# Localisation length, conductivity sum rule and gap bound

## 1. Two lengths and the claim

Take $N$ electrons at zero temperature in a cell of side $L$ in $d$ dimensions, with volume $\Omega=L^d$ and density $n=N/\Omega$. The carrier charge is $e$, and its sign drops out of the results. The limit $L\to\infty$ is taken at fixed $n$. With $X=\sum_i x_i$ and $q=2\pi/L$, define a ground-state average and a length:

$$z=\langle W\rangle,\qquad W=\mathrm e^{iqX},\qquad \xi_L^2=-\frac{L^2}{4\pi^2N}\ln|z|^2=-\frac{\ln|z|^2}{Nq^2}.\tag{1}$$

Moving one electron by $L$ leaves $W$ unchanged, so $W$ is defined on a ring as well as in a box with open ends.

A second length comes from the linear conductivity $\sigma(\omega)$ along $x$, with any delta function at $\omega=0$ left out:

$$\xi_\sigma^2=\frac{\hbar}{\pi e^2n}\int_{0^+}^\infty\frac{\mathrm{Re}\,\sigma(\omega)}{\omega}\,d\omega.\tag{2}$$

The optical gap $E_g$ is the lowest positive $\hbar\omega$ at which $\mathrm{Re}\,\sigma$ has weight.

Two real Hamiltonians are treated side by side. The continuum one is $H=\sum_i\mathbf p_i^2/2m+V$, where $V$ is a function of the positions. The other is the half-filled ionic Hubbard chain, with an even number $M$ of sites at $x_j=ja$, length $L=Ma$ and $N=M$ electrons:

$$H=T+\Delta\sum_j(-1)^j\hat n_j+U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow},\qquad T=-t\sum_{j,s}\left(c^\dagger_{j+1,s}c_{j,s}+\text{h.c.}\right).\tag{3}$$

Here $s$ labels spin, $\hat n_j=\hat n_{j\uparrow}+\hat n_{j\downarrow}$, $t>0$ and $X=a\sum_j j\,\hat n_j$. To cover both cases, define a sum-rule mass $m_f$:

$$m_f=m\ \ \text{(continuum)},\qquad \frac{\hbar^2}{m_f}=\frac{a^2K}{N},\ \ K=-\langle T\rangle\ \ \text{(chain)}.\tag{4}$$

Suppose that $\xi_\sigma^2$, $m_f$ and $E_g$ have limits as $L\to\infty$, with $E_g>0$. Under the further premises stated in each route, the claim is

$$\xi_L^2=\xi_\sigma^2+O(L^{-2}),\qquad \xi^2\equiv\lim_{L\to\infty}\xi_L^2\le\frac{\hbar^2}{2m_fE_g}.\tag{5}$$

The limit $\xi$ is the localisation length. At each **Predict**, write down your answer before reading on.

## 2. Route A: perturbation theory on a twisted ring

### Step A1. Turn z into an overlap

Impose periodic boundary conditions and a uniform vector potential $A=-\hbar k/e$ along $x$. In the continuum this replaces $p_x$ by $p_x+\hbar k$. On the chain it multiplies $c^\dagger_{j+1,s}c_{j,s}$ by $\mathrm e^{-ika}$ and the reverse hop by $\mathrm e^{ika}$. Call the result $H(k)$, with normalised ground state $\Phi(k)$ and energy $E_0(k)$.

Primes denote derivatives with respect to $k$ at $k=0$. Differentiating twice gives $H''=N\hbar^2/m$ in the continuum and $H''=-a^2T$ on the chain, so in both cases $\langle H''\rangle=N\hbar^2/m_f$.

**Premise A-I.** The ground state is nondegenerate for every $k$, so that it can be followed smoothly in $k$.

> **Predict.** What is $W^\dagger H(k)W$? Which ground state does $W^\dagger\Phi(0)$ represent?

In the continuum $W^\dagger p_xW=p_x+\hbar q$ for each electron. On the chain a forward hop acquires the factor $\mathrm e^{-iqa}$, and this includes the hop that closes the ring because $\mathrm e^{iqL}=1$. Hence

$$W^\dagger H(k)W=H(k+q).$$

The spectrum therefore has period $q$, and $W^\dagger\Phi(0)$ is a ground state of $H(q)$. By A-I it equals $\Phi(q)$ up to a phase, which gives

$$|z|=|\langle\Phi(q)|\Phi(0)\rangle|,\qquad E_0(q)=E_0(0).\tag{6}$$

### Step A2. Expand the logarithm of the overlap

Define $F(k)=\ln|\langle\Phi(k)|\Phi(0)\rangle|^2$. Since $H(-k)=H(k)^*$, both $F$ and $E_0$ are even in $k$. Let $|\nu\rangle$ be the eigenstates of $H(0)$, with excitation energies $\epsilon_\nu$, and write $H'_{\nu0}=\langle\nu|H'|0\rangle$.

> **Predict.** Which power of $\epsilon_\nu$ appears in the $k^2$ term of $F$?

First-order perturbation theory gives the excited state $\nu$ the amplitude $-kH'_{\nu0}/\epsilon_\nu$. By normalisation, the weight that leaves the original ground state is the sum of the squared amplitudes. The denominator is therefore $\epsilon_\nu^2$:

$$F(k)=-gk^2+O(k^4),\qquad g=\sum_{\nu>0}\frac{|H'_{\nu0}|^2}{\epsilon_\nu^2}.\tag{7}$$

To set $k=q$ we need control of the remainder as the system grows.

**Premise A-II.** For $0\le k\le q$ the overlap is nonzero, and the fourth derivatives obey $|F^{(4)}|\le C_1N$ and $|E_0^{(4)}|\le C_2N$, with constants independent of $L$.

Taylor's theorem gives $|F(q)+gq^2|\le C_1Nq^4/24$. By (6), $F(q)=\ln|z|^2$. Dividing by $Nq^2$ yields

$$\left|\xi_L^2-\frac gN\right|\le\frac{\pi^2C_1}{6L^2}.\tag{8}$$

Because the logarithm was expanded, this step does not require $gq^2$ to be small.

### Step A3. Find g in the absorption

Let $\tau$ denote time. A field $\mathcal E_0\cos\omega\tau=-\partial A/\partial\tau$ corresponds to $k(\tau)=(e\mathcal E_0/\hbar\omega)\sin\omega\tau$, and the perturbation linear in the field is $k(\tau)H'$. Fermi's golden rule gives the transition rate

$$\Gamma=\frac{2\pi}{\hbar}\left(\frac{e\mathcal E_0}{2\hbar\omega}\right)^2\sum_{\nu>0}|H'_{\nu0}|^2\,\delta(\hbar\omega-\epsilon_\nu).$$

The absorbed power $\hbar\omega\Gamma$ equals the mean Joule power $\tfrac12\Omega\mathcal E_0^2\,\mathrm{Re}\,\sigma$. For $\omega>0$ it follows that

$$\mathrm{Re}\,\sigma(\omega)=\frac{\pi e^2}{\hbar\Omega}\sum_{\nu>0}\frac{|H'_{\nu0}|^2}{\epsilon_\nu}\,\delta(\hbar\omega-\epsilon_\nu).\tag{9}$$

> **Predict.** Which weight in a frequency integral turns (9) into the sum in (7)?

One more power of $\epsilon_\nu$ is needed in the denominator, and $\int\delta(\hbar\omega-\epsilon_\nu)\,d\omega/\omega=1/\epsilon_\nu$ supplies it. Thus

$$\int_{0^+}^\infty\frac{\mathrm{Re}\,\sigma}{\omega}\,d\omega=\frac{\pi e^2}{\hbar\Omega}\,g,\qquad \xi_\sigma^2=\frac gN.$$

Together with (8), this proves the first half of (5).

### Step A4. Obtain the f-sum rule from the energy

Second-order perturbation theory gives the curvature of the ground-state energy:

$$E_0''=\frac{N\hbar^2}{m_f}-2\sum_{\nu>0}\frac{|H'_{\nu0}|^2}{\epsilon_\nu}.$$

The same sum appears when (9) is integrated without a weight, so

$$\int_{0^+}^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{\pi ne^2}{2m_f}-\frac{\pi e^2E_0''}{2\hbar^2\Omega}.\tag{10}$$

The subtracted term is the weight missing from positive frequencies, which we call the Drude weight.

> **Predict.** The even function $E_0(k)$ returns to its starting value at $k=q$. How large can $E_0''/N$ be?

Taylor's theorem and A-II give $|E_0(q)-E_0(0)-\tfrac12E_0''q^2|\le C_2Nq^4/24$. The two energies cancel by (6), leaving $|E_0''|/N\le C_2q^2/12$. The Drude weight thus vanishes at least as fast as $L^{-2}$.

Wherever the integrand of (2) has weight, $1/\omega\le\hbar/E_g$. Inserting this and using (10) gives

$$\xi_\sigma^2\le\frac{\hbar^2}{2m_fE_g}-\frac{E_0''}{2NE_g}.\tag{11}$$

The last term vanishes as $L\to\infty$, which completes the first proof of (5).

## 3. Route B: dipole fluctuations in an open box

### Step B1. Read z as a characteristic function

Now give the system open ends, so that $X$ itself is a well-defined operator. Write $\delta X=X-\langle X\rangle$.

**Premise B-I.** The ground state $\Psi$, with energy $E_0$, is nondegenerate.

The probability $|\Psi|^2$ of the electron configurations defines a distribution of $X$. Its characteristic function is $\langle\mathrm e^{ikX}\rangle$, which equals $z$ at $k=q$. Its cumulants $\kappa_r$ are defined by the expansion $\ln\langle\mathrm e^{ikX}\rangle=\sum_r(ik)^r\kappa_r/r!$.

> **Predict.** Which cumulants survive in $G(k)=\ln|\langle\mathrm e^{ikX}\rangle|^2$?

Odd cumulants multiply odd powers of $i$ and go into the phase. Taking twice the real part leaves the even ones:

$$G(k)=-\kappa_2k^2+\frac{\kappa_4}{12}k^4-\dots,\qquad \kappa_2=\langle\delta X^2\rangle.$$

**Premise B-II.** For $0\le k\le q$ the characteristic function is nonzero and $|G^{(4)}|\le C_3N$, with $C_3$ independent of $L$.

For example, if the electrons move independently and each is confined to an interval of fixed width, $G$ is a sum of $N$ terms with bounded derivatives at small $k$, and B-II holds at large $L$.

Taylor's theorem at $k=q$ now gives

$$\left|\xi_L^2-\frac{\kappa_2}{N}\right|\le\frac{\pi^2C_3}{6L^2}.\tag{12}$$

In this route the squared localisation length is the variance of the total coordinate $X$, per electron.

### Step B2. Kick the system and follow the current

Apply a field pulse $\mathcal E(\tau)=\mathcal I\,\delta(\tau)$ at time $\tau=0$ through the coupling $-e\mathcal E X$. Integrating the Schrödinger equation across the pulse turns $\Psi$ into $\mathrm e^{i\eta X}\Psi$, with $\eta=e\mathcal I/\hbar$.

Let $X(\tau)$ be the Heisenberg operator of the unperturbed system. Its ground-state correlation function is

$$\langle\delta X(\tau)\,\delta X\rangle=\int_0^\infty\rho(\omega)\,\mathrm e^{-i\omega\tau}d\omega,\qquad \rho(\omega)=\sum_{\nu>0}|\langle\nu|X|\Psi\rangle|^2\,\delta(\omega-\epsilon_\nu/\hbar),$$

where $|\nu\rangle$ and $\epsilon_\nu$ are now the excited states and excitation energies of the open system. By B-I all these frequencies are positive. Setting $\tau=0$ shows that $\int\rho\,d\omega=\kappa_2$.

> **Predict.** To first order in $\eta$, does the displacement after the kick follow the real or the imaginary part of this correlation function?

Expanding $\mathrm e^{-i\eta X}X(\tau)\,\mathrm e^{i\eta X}$ produces a commutator. Its average is the correlation function minus its complex conjugate, so the imaginary part enters. The displacement is

$$i\eta\,\langle[X(\tau),X]\rangle=2\eta\int_0^\infty\rho(\omega)\sin\omega\tau\,d\omega.$$

The current density is $e/\Omega$ times the time derivative of this displacement. Dividing it by $\mathcal I$ gives the response kernel for $\tau>0$:

$$\tilde\sigma(\tau)=\frac{2e^2}{\hbar\Omega}\int_0^\infty\omega\,\rho(\omega)\cos\omega\tau\,d\omega.$$

The conductivity is $\sigma(\omega)=\int_0^\infty\tilde\sigma(\tau)\,\mathrm e^{i\omega\tau}d\tau$, with an infinitesimal damping at large $\tau$. For positive $\omega$ and $\omega_1$, the damped integral of $\cos\omega\tau\cos\omega_1\tau$ over $\tau>0$ is $\tfrac\pi2\delta(\omega-\omega_1)$. Therefore

$$\mathrm{Re}\,\sigma(\omega)=\frac{\pi e^2}{\hbar\Omega}\,\omega\,\rho(\omega).\tag{13}$$

Dividing by $\omega$ and integrating recovers the total weight $\kappa_2$ of $\rho$, so $\xi_\sigma^2=\kappa_2/N$. With (12), this proves the first half of (5) again.

### Step B3. Use the fluctuation as a trial state

The state $\delta X\,\Psi$ is orthogonal to the ground state and has squared norm $\kappa_2$.

> **Predict.** What lower limit does its mean excitation energy obey?

By (13), every eigenstate contained in $\delta X\,\Psi$ absorbs, so each lies at least $E_g$ above the ground state. The variational principle in that subspace gives

$$E_g\,\kappa_2\le\langle\delta X\,(H-E_0)\,\delta X\rangle=\tfrac12\langle[X,[H,X]]\rangle.\tag{14}$$

The equality follows by writing the double commutator as $2XHX-X^2H-HX^2$ and using $H\Psi=E_0\Psi$.

> **Predict.** Do $V$, $\Delta$ or $U$ appear in the double commutator?

They drop out, because they multiply functions of position, which commute with $X$. In the continuum $[H,X]=-i(\hbar/m)\sum_ip_{x,i}$, and a second commutator gives $N\hbar^2/m$. On the chain each hop changes $X$ by $\pm a$, so $[X,[X,T]]=a^2T$ and $[X,[H,X]]=-a^2T$. In both cases the average is $N\hbar^2/m_f$.

The middle expression in (14) also equals $\hbar\int\omega\rho\,d\omega$. Equations (13) and (14) therefore yield the f-sum rule and the bound together:

$$\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{\pi ne^2}{2m_f},\qquad \xi_\sigma^2\le\frac{\hbar^2}{2m_fE_g}.\tag{15}$$

Taking $L\to\infty$ completes the second proof of (5). Equality holds in (15) when all the absorption lies at the single energy $E_g$.

## 4. What each route assumes

Both routes use zero temperature, linear response, and potentials and interactions that commute with $X$. Both use the existence of the limits named before (5). Their other premises differ:

| | Route A | Route B |
|---|---|---|
| Boundaries | periodic | open |
| Field enters through | vector potential | dipole $eX$ |
| Nondegenerate ground state | at every twist $k$ | of one Hamiltonian |
| Fourth derivatives bounded in proportion to $N$ | $F$ and $E_0$ | $G$ |
| Odd orders vanish because | $H(-k)=H(k)^*$ | $X$ is a real variable |
| Bound at finite $L$ | (11), with a curvature term | (15), without one |
| $E_g$ refers to | the ring | the box, including its ends |

Each route proves (5) for its own boundary conditions. To identify the two values of $\xi^2$, one must add the premise that the limit of (2) is independent of those conditions.

> **Predict.** Set $\Delta=U=0$ on a ring with $M/2$ odd. What are $\xi_\sigma^2$ and $\xi_L^2$?

Here $H'$ commutes with $H$, so $g=0$ and $\xi_\sigma^2=0$, and the whole f-sum sits in the Drude weight. The operator $W$ shifts every wave number by $q$. This moves the outermost occupied orbital on one side of the Fermi sea onto an empty one, so $z=0$ and $\xi_L^2$ is infinite. Premise A-I is violated, because two Fermi seas cross at $k=q/2$, and so is A-II, because the overlap vanishes at $k=q$. In this metal the two lengths disagree.

> **Predict.** Can $\xi_\sigma^2$ stay finite if the limiting conductivity obeys $\mathrm{Re}\,\sigma\ge\sigma_0>0$ for $0<\omega<\omega_0$?

It cannot. The range from $\omega_1$ to $\omega_0$ contributes at least $\sigma_0\ln(\omega_0/\omega_1)$ to the integral in (2), and this grows without limit as $\omega_1\to0$. Likewise, a fixed weight $D$ at positive frequencies below $\omega_1$ contributes at least $D/\omega_1$, which diverges if $\omega_1\to0$ as $L$ grows.

Under the premises of either route, a finite $\xi$ thus marks an insulator, meaning a system with neither a Drude weight nor a positive low-frequency limit of $\mathrm{Re}\,\sigma$. Convergence of (2) does not imply a gap, since $\mathrm{Re}\,\sigma\propto\omega$ at low frequency also converges there.

## 5. The ionic Hubbard chain

Treat the chain as a model oxide with alternating anion and cation sites. The assumed parameters are $t$ = 2 eV, $\Delta$ = 3 eV and $a$ = 2 Å.

The one-electron eigenvalues of $T$ lie between $-2t$ and $2t$, so $K\le2tN$ for any $U$. Equations (4) and (5) then give two bounds:

$$\xi^2\le\frac{a^2K}{2NE_g}\le\frac{ta^2}{E_g}.\tag{16}$$

### Route A at U = 0

Use Bloch waves with phases $\mathrm e^{iuj}$ on the even and on the odd sites, where $u_l=2\pi l/M$ and $l=0,\dots,M/2-1$. In this basis

$$h(u)=\begin{pmatrix}\Delta&-2t\cos u\\-2t\cos u&-\Delta\end{pmatrix},\qquad E(u)=\sqrt{\Delta^2+4t^2\cos^2u}.$$

The eigenvalues are $\pm E(u)$, and the lower band is filled for both spins. Its eigenvector is $(\sin\tfrac\theta2,\cos\tfrac\theta2)$ with $\theta(u)=\arctan(2t\cos u/\Delta)$.

A twist replaces $u$ by $u+ka$. Since $E\ge\Delta>0$, premise A-I holds. Both $F$ and $E_0$ are sums of $N$ smooth one-orbital terms with bounded derivatives, so A-II holds too.

> **Predict.** $W$ moves $u_l$ to $u_{l+1}$. What does the overlap of the two Slater determinants become?

For each spin the overlap matrix is a cyclic shift whose entries are overlaps of neighbouring eigenvectors. Its determinant has the modulus of their product, and the two spins square it:

$$|z|=\prod_{l=0}^{M/2-1}\cos^2\frac{\theta(u_{l+1})-\theta(u_l)}{2}.\tag{17}$$

The interband element of $a\,dh/du$ has modulus $2ta\Delta|\sin u|/E$, and the transition costs $2E$. Equation (7) then gives

$$\xi_\sigma^2=\frac2M\sum_{l=0}^{M/2-1}\frac{t^2a^2\Delta^2\sin^2u_l}{E(u_l)^4}.\tag{18}$$

As $M\to\infty$ the sum becomes an average over $0\le u\le\pi$. To evaluate it, differentiate $\int_0^\pi du/(\alpha\cos^2u+\beta\sin^2u)=\pi/\sqrt{\alpha\beta}$ with respect to $\beta$, then set $\alpha=\Delta^2+4t^2$ and $\beta=\Delta^2$. The result is

$$\xi^2=\frac{t^2a^2}{2\Delta\sqrt{\Delta^2+4t^2}},\tag{19}$$

which diverges as the gap $E_g=2\Delta$ closes. For the model, (17) to (19) give:

| $M$ | $\lvert z\rvert$ | $\xi_L^2$ (Å²) | $\xi_\sigma^2$ (Å²) |
|---|---|---|---|
| 6 | 0.6534 | 0.5174 | 0.4260 |
| 10 | 0.7738 | 0.5197 | 0.5225 |
| 30 | 0.9163 | 0.5314 | 0.5333 |
| 90 | 0.9712 | 0.5331 | 0.5333 |
| $\infty$ | 1 | 0.5333 | 0.5333 |

Tripling $M$ between the last two finite rings divides $\xi_\sigma^2-\xi_L^2$ by 8.97, close to the factor 9 of an $L^{-2}$ law.

The hopping energy per electron is $K/N=\pi^{-1}\int_0^\pi(4t^2\cos^2u/E)\,du$ = 1.78 eV. The two bounds in (16) are 0.592 Å² and 1.33 Å², and both lie above $\xi^2$.

The tighter bound merges with $\xi^2$ at large $\Delta$, where the bands flatten and all the absorption lies close to the single energy $E_g=2\Delta$. The plot shows (19) and both bounds in (16) against $\Delta$ for the infinite chain at $U=0$, with $t$ = 2 eV and $a$ = 2 Å held fixed. As the gap closes, all three curves grow as $1/\Delta$, and the bounds stay above $\xi^2$ by constant factors.

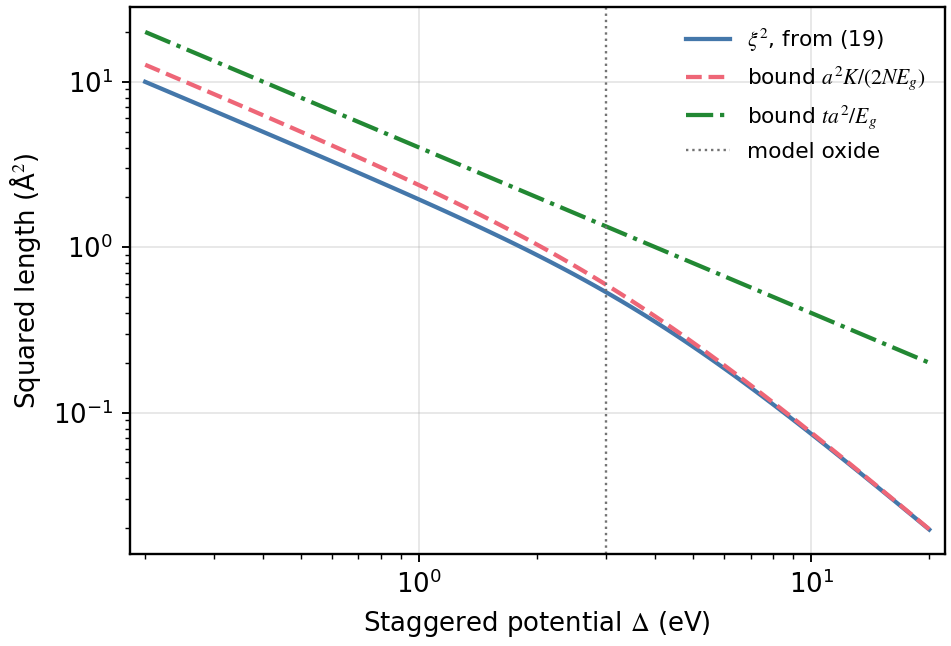

Read in reverse, (16) limits the gap from ground-state averages: $E_g\le a^2K/(2N\xi^2)$ = 6.66 eV. The model's gap is 6 eV.

### Route B with interaction

Take two sites with open ends and an assumed $U$ = 6 eV. The singlet basis consists of both electrons on site 1, one on each site, and both on site 2. In that order,

$$H=\begin{pmatrix}U-2\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+2\Delta\end{pmatrix},\qquad X=3a+a\,\mathrm{diag}(-1,0,1).$$

The lowest eigenvalue is −3.11 eV and the next is 2.44 eV. The triplet states have energy zero and lie between them.

> **Predict.** Does the triplet set $E_g$?

It does not, because $X$ commutes with the total spin and cannot connect the singlet ground state to a triplet. The second singlet has a nonzero dipole element, so $E_g$ = 5.55 eV.

The ground-state eigenvector gives $K$ = 3.33 eV and $\xi_\sigma^2=\kappa_2/2$ = 0.564 Å². This lies below the bound $a^2K/(4E_g)$ = 0.601 Å² from (15). The interaction enters the bound through the values of $K$ and $E_g$.

## 6. Sampling z, and its decay in a cubic cell

The operator $W$ is diagonal in the electron positions, so a Monte Carlo estimate of $z$ is an average of $\mathrm e^{iqX}$ over configurations. Variational Monte Carlo samples the square of a real trial function $\Psi_T$ and gives $z_T$. Diffusion Monte Carlo, with a trial function that has the nodes of the ground state $\Psi$, samples $\Psi_T\Psi$ and gives $z_{\rm mix}=\langle\Psi_T|W|\Psi\rangle/\langle\Psi_T|\Psi\rangle$.

> **Predict.** Write $\Psi_T=\Psi+\lambda\chi$, with $\chi$ real and orthogonal to $\Psi$. Which combination of the two estimates has no error linear in $\lambda$?

Expansion gives $z_{\rm mix}=z+\lambda\langle\chi|W|\Psi\rangle$ and $z_T=z+2\lambda\langle\chi|W|\Psi\rangle+O(\lambda^2)$. Hence $2z_{\rm mix}-z_T=z+O(\lambda^2)$.

To find the size of the signal, solve (1) for $|z|$ and use (8) or (12):

$$|z|=\exp\left[-\frac{2\pi^2N\xi_\sigma^2}{L^2}+O\!\left(\frac{N}{L^4}\right)\right].\tag{20}$$

> **Predict.** For an insulator with $0<\xi<\infty$, does $|z|$ tend to 1 as the cell grows?

That depends on the dimension, because $N/L^2=nL^{d-2}$. The remainder in (20) vanishes as $L\to\infty$ for $d\le3$. On a chain $|z|\to1$, and in a square cell $|z|\to\exp(-2\pi^2n\xi^2)$. In a cubic cell the leading behaviour is

$$\ln|z|\simeq-2\pi^2n\xi^2L.\tag{21}$$

Thus $|z|$ decays exponentially with $L$ although $\xi$ is finite. In three dimensions a vanishing limit of $z$ does not identify a metal, and the quantity to examine is $\xi_L^2$.

Each sample of $\mathrm e^{iqX}$ has modulus 1, so its mean squared deviation from $z$ is $1-|z|^2$. With independent samples drawn from $|\Psi|^2$, a relative root-mean-square error $r$ in $z$ requires

$$\mathcal N=\frac{|z|^{-2}-1}{r^2}\tag{22}$$

samples.

Take a model gate oxide in the continuum, with assumed values $n$ = 10²³ cm⁻³, $\xi$ = 0.05 nm and $E_g$ = 6 eV. With the free-electron mass, (5) requires $\xi\le$ 0.0797 nm, which the assumed length satisfies. Keeping the leading term (21) and asking for $r$ = 0.1 gives:

| $L$ (nm) | $N$ | $\lvert z\rvert$ | $\mathcal N$ |
|---|---|---|---|
| 1 | 100 | 0.00719 | 1.93 × 10⁶ |
| 2 | 800 | 5.17 × 10⁻⁵ | 3.74 × 10¹⁰ |
| 3 | 2700 | 3.72 × 10⁻⁷ | 7.23 × 10¹⁴ |

In this model, each increase of $L$ by $\ln2/(4\pi^2n\xi^2)$ = 0.0702 nm doubles $|z|^{-2}$, and by (22) it at least doubles the number of samples required.